# Cancellation of first-order loading between growth and etching

## Statement

Let $f$ be the open fraction of a masked wafer, and let the net growth rate in its windows be

$$G(f)=\frac{G_d}{1+af}-\frac{G_e}{1+bf},\tag{1}$$

where the loading constants $a,b>0$ and the amplitudes $G_d,G_e$ are independent of $f$. The term linear in $f$ vanishes if and only if

$$aG_d=bG_e.\tag{2}$$

The residual change is then

$$G(f)-G(0)=\frac{aG_d(a-b)f^2}{(1+af)(1+bf)}=f^2aG_d(a-b)+O(f^3).\tag{3}$$

For $G_d>0$, net growth under condition (2) requires $b>a$, and the relative change is negative:

$$\frac{G(f)}{G(0)}-1=-\frac{abf^2}{(1+af)(1+bf)}.\tag{4}$$

## Proof

Subtracting $G(0)=G_d-G_e$ from (1) gives

$$G(f)-G(0)=f\left[\frac{bG_e}{1+bf}-\frac{aG_d}{1+af}\right].$$

The bracket vanishes at $f=0$ precisely when (2) holds. It then equals $aG_d(a-b)f/[(1+af)(1+bf)]$, which gives (3). Condition (2) also gives $G(0)=G_d(b-a)/b$, and division by this yields (4).

## Two-species model

Trichlorosilane (index $d$) and HCl (index $e$), dilute in hydrogen, cross a stagnant gas film with assumed transfer coefficients $h_d,h_e$. Their number densities are $C_d,C_e$ above the film, independent of $f$, and $c_d,c_e$ at the surface, taken as laterally uniform. The state is steady and isothermal, and the mask is inert. Two irreversible first-order reactions are assumed in the windows:

- SiHCl₃ + H₂ → Si + 3 HCl, consuming trichlorosilane at the flux $k_dc_d$;
- Si + 4 HCl → SiCl₄ + 2 H₂, consuming HCl at the flux $k_ec_e$.

SiCl₄ leaves without reacting. With an assumed atom density $N$ of the solid, the balances per wafer area and the growth rate are

$$h_d(C_d-c_d)=fk_dc_d,\qquad h_e(C_e-c_e)=f(k_ec_e-3k_dc_d),$$

$$G=\frac{k_dc_d-k_ec_e/4}{N}.$$

With $a=k_d/h_d$ and $b=k_e/h_e$, the solution is

$$c_d=\frac{C_d}{1+af},\qquad c_e=\frac{C_e+3fk_dc_d/h_e}{1+bf}.$$

In terms of the unloaded rates $R_d=k_dC_d/N$ and $R_e=k_eC_e/(4N)$,

$$G=\frac{R_d}{1+af}-\frac{R_e}{1+bf}-\frac{3bfR_d}{4(1+af)(1+bf)}.\tag{5}$$

The last term is etching by the HCl that deposition releases. For $a\ne b$, partial fractions turn (5) into (1), with the effective amplitudes

$$G_d=R_d-S,\qquad G_e=R_e-S,\qquad S=\frac{3bR_d}{4(b-a)}.$$

The slope of (5) at $f=0$ is $bR_e-(a+3b/4)R_d$, which equals $bG_e-aG_d$, as the general statement requires. It vanishes for

$$\frac{R_e}{R_d}=\frac34+\frac ab,\qquad\text{that is,}\qquad\frac{C_e}{C_d}=\frac{k_d}{k_e}\left(3+\frac{4a}{b}\right).$$

At this feed ratio $G(0)=R_d(1/4-a/b)$, so the model combines cancellation with net growth when $b>4a$.

## Numbers

Take 1000 °C and $f$ = 0.15. The assumed parameters are $k_d$ = 1 cm/s, $k_e$ = 20 cm/s, $h_d$ = 5 cm/s, $h_e$ = 10 cm/s, $N$ = 5.0 × 10²² cm⁻³ and a trichlorosilane partial pressure of 1000 Pa. Each gas obeys $C=p/(k_BT)$. All results are the model's.

Then $a$ = 0.20 and $b$ = 2.0, and cancellation needs an added HCl pressure of 170 Pa. The rates are $R_d$ = 11.38 nm/s, $G_d$ = 1.896 nm/s, $G_e$ = 0.190 nm/s and $G(0)$ = 1.707 nm/s.

The table gives $G(f)/G(0)-1$ in percent.

| $f$ | Cancelling feed, from (5) | Quadratic term $-abf^2$ | No added HCl, (5) with $R_e=0$ |
|---|---|---|---|
| 0.05 | −0.0900 | −0.100 | −7.74 |
| 0.15 | −0.672 | −0.900 | −19.7 |
| 0.3 | −2.12 | −3.60 | −32.2 |

The second column agrees with (4). At $f$ = 0.15 the rate is 1.695 nm/s, and the quadratic term overstates the change by the factor $(1+af)(1+bf)$ = 1.34. The added HCl reduces the relative loading there by a factor of 29.3, while lowering $G(0)$ to 15 percent of $R_d$.

Compared with the feed without added HCl, the cancelling feed loses a smaller fraction of its rate at every $f$, as the logarithmic plot of $1-G(f)/G(0)$ for $a$ = 0.20 and $b$ = 2.0 shows. At small $f$ the loss grows as $f$ without added HCl and as $f^2$ with cancellation, so the advantage is greatest for a nearly closed mask. The quadratic term $abf^2$ follows the cancelling curve there and increasingly overstates the loss as the mask opens.

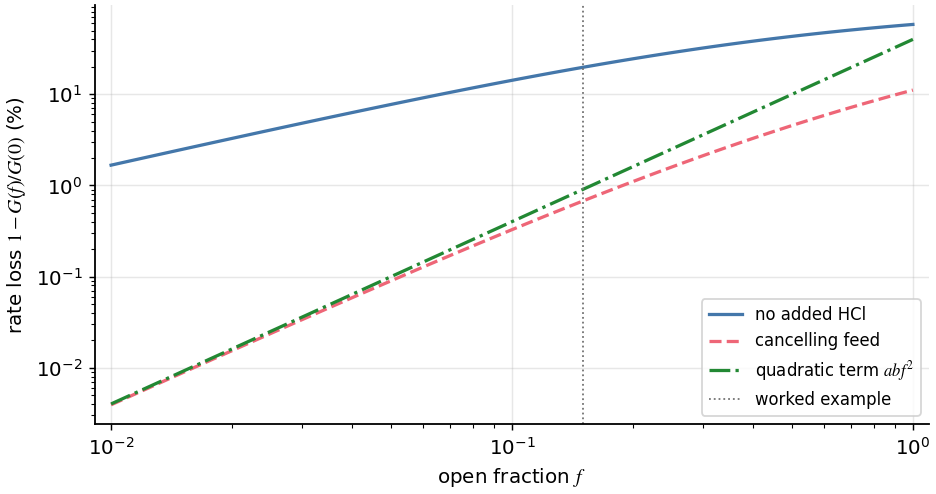

